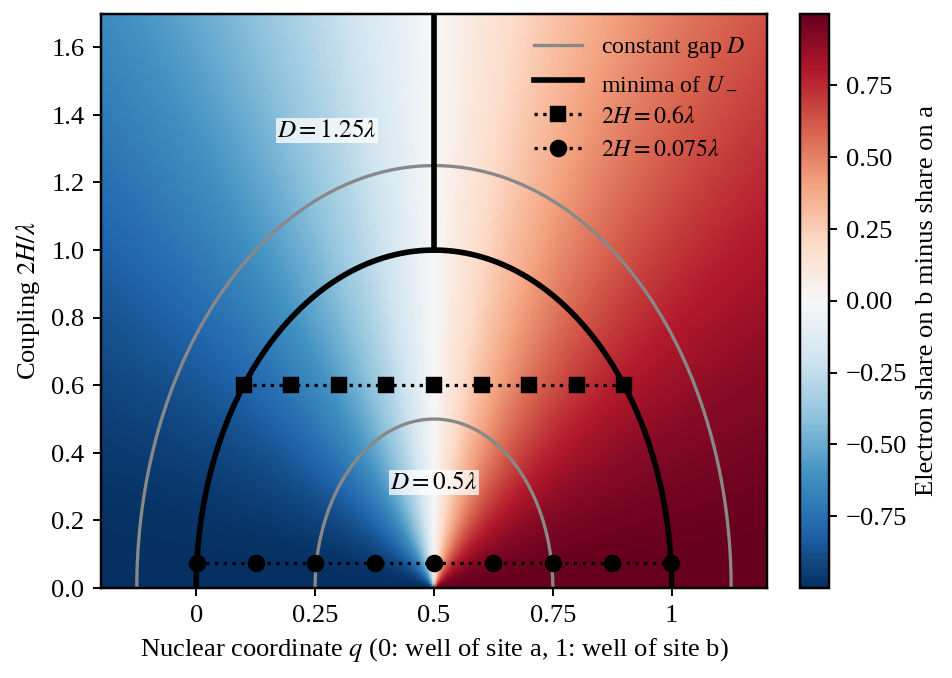

**Figure 1.** Electron distribution in the lower electronic state of a symmetric two-site model, as a function of the nuclear coordinate $q$ and the coupling $2H/\lambda$. Here $H$ is the electronic coupling between sites a and b, and $\lambda$ is the reorganization energy. Blue: electron mainly on a; red: mainly on b. Black lines: minima of the lower energy surface $U_-$. Grey lines: constant gap $D$ between the two electronic states. Squares and circles follow a transfer from the left minimum to the right one at two fixed couplings; within each path the markers are equally spaced in $q$, not in time. The model has one classical harmonic coordinate, with energies $\lambda q^2$ and $\lambda(q-1)^2$ for the electron held on a and on b, and a constant $H$.

We follow one electron from a to b as the nuclei rearrange slowly enough to keep it in the lower electronic state. Its share on b is $p=\tfrac12[1+(2q-1)\lambda/D]$, with $D=\sqrt{\lambda^2(2q-1)^2+4H^2}$. Along the circles (Fig. 1), the electron stays almost entirely on a while the nuclei cover the first three steps. The handover is concentrated in the two steps on either side of the white band: between $q\approx0.375$ and $0.625$, about 0.96 of an electron changes site. Along the squares, the colour changes more gradually. The two central steps, from $q=0.4$ to $0.6$, carry only 0.32 of an electron, less than half of what this path transfers in total. That total can be read without the colour scale. The nuclei are drawn towards $q=0$ with weight $1-p$ and towards $q=1$ with weight $p$, so that $\mathrm{d}U_-/\mathrm{d}q=2\lambda(q-p)$. At a minimum the electron's share on b therefore equals the nuclear coordinate itself. The position of the first square on the horizontal axis is the fraction of the electron already on b before the transfer begins, and the horizontal length of the path is the fraction that moves. The same relation gives the direction of the force on the way. Under the left half of the black arch, $p$ lags behind $q$ and the nuclei are pulled back; past the white band, $p$ runs ahead of $q$ and the electron draws them on towards b.

The energy needed to reach the white band follows from the height of each path. The arch is itself a line of constant gap, $D=\lambda$, lying between the two grey ones, and apart from a constant the lower surface is $U_-=(D-\lambda)^2/4\lambda$. At $q=0.5$ the gap has shrunk to $2H$, so the barrier is $\lambda/4$ times the square of the vertical distance from the central marker to the top of the arch. For the squares this distance is 0.4 and the barrier $0.04\lambda$; for the circles it is about 0.93 and the barrier about $0.21\lambda$, five times as high. The circles also pass well inside the inner grey line, which the squares never reach. It is at this small central gap that the assumption of slow nuclei is most demanding: if they cross too quickly, the electron can remain on a and arrive in the upper state. With increasing coupling, the starting and end points approach each other along the arch, so the barrier and the transferred charge decrease together. Both vanish where the two branches meet. On the vertical line above, the electron is shared equally at the only minimum, and no transfer between wells remains to be followed.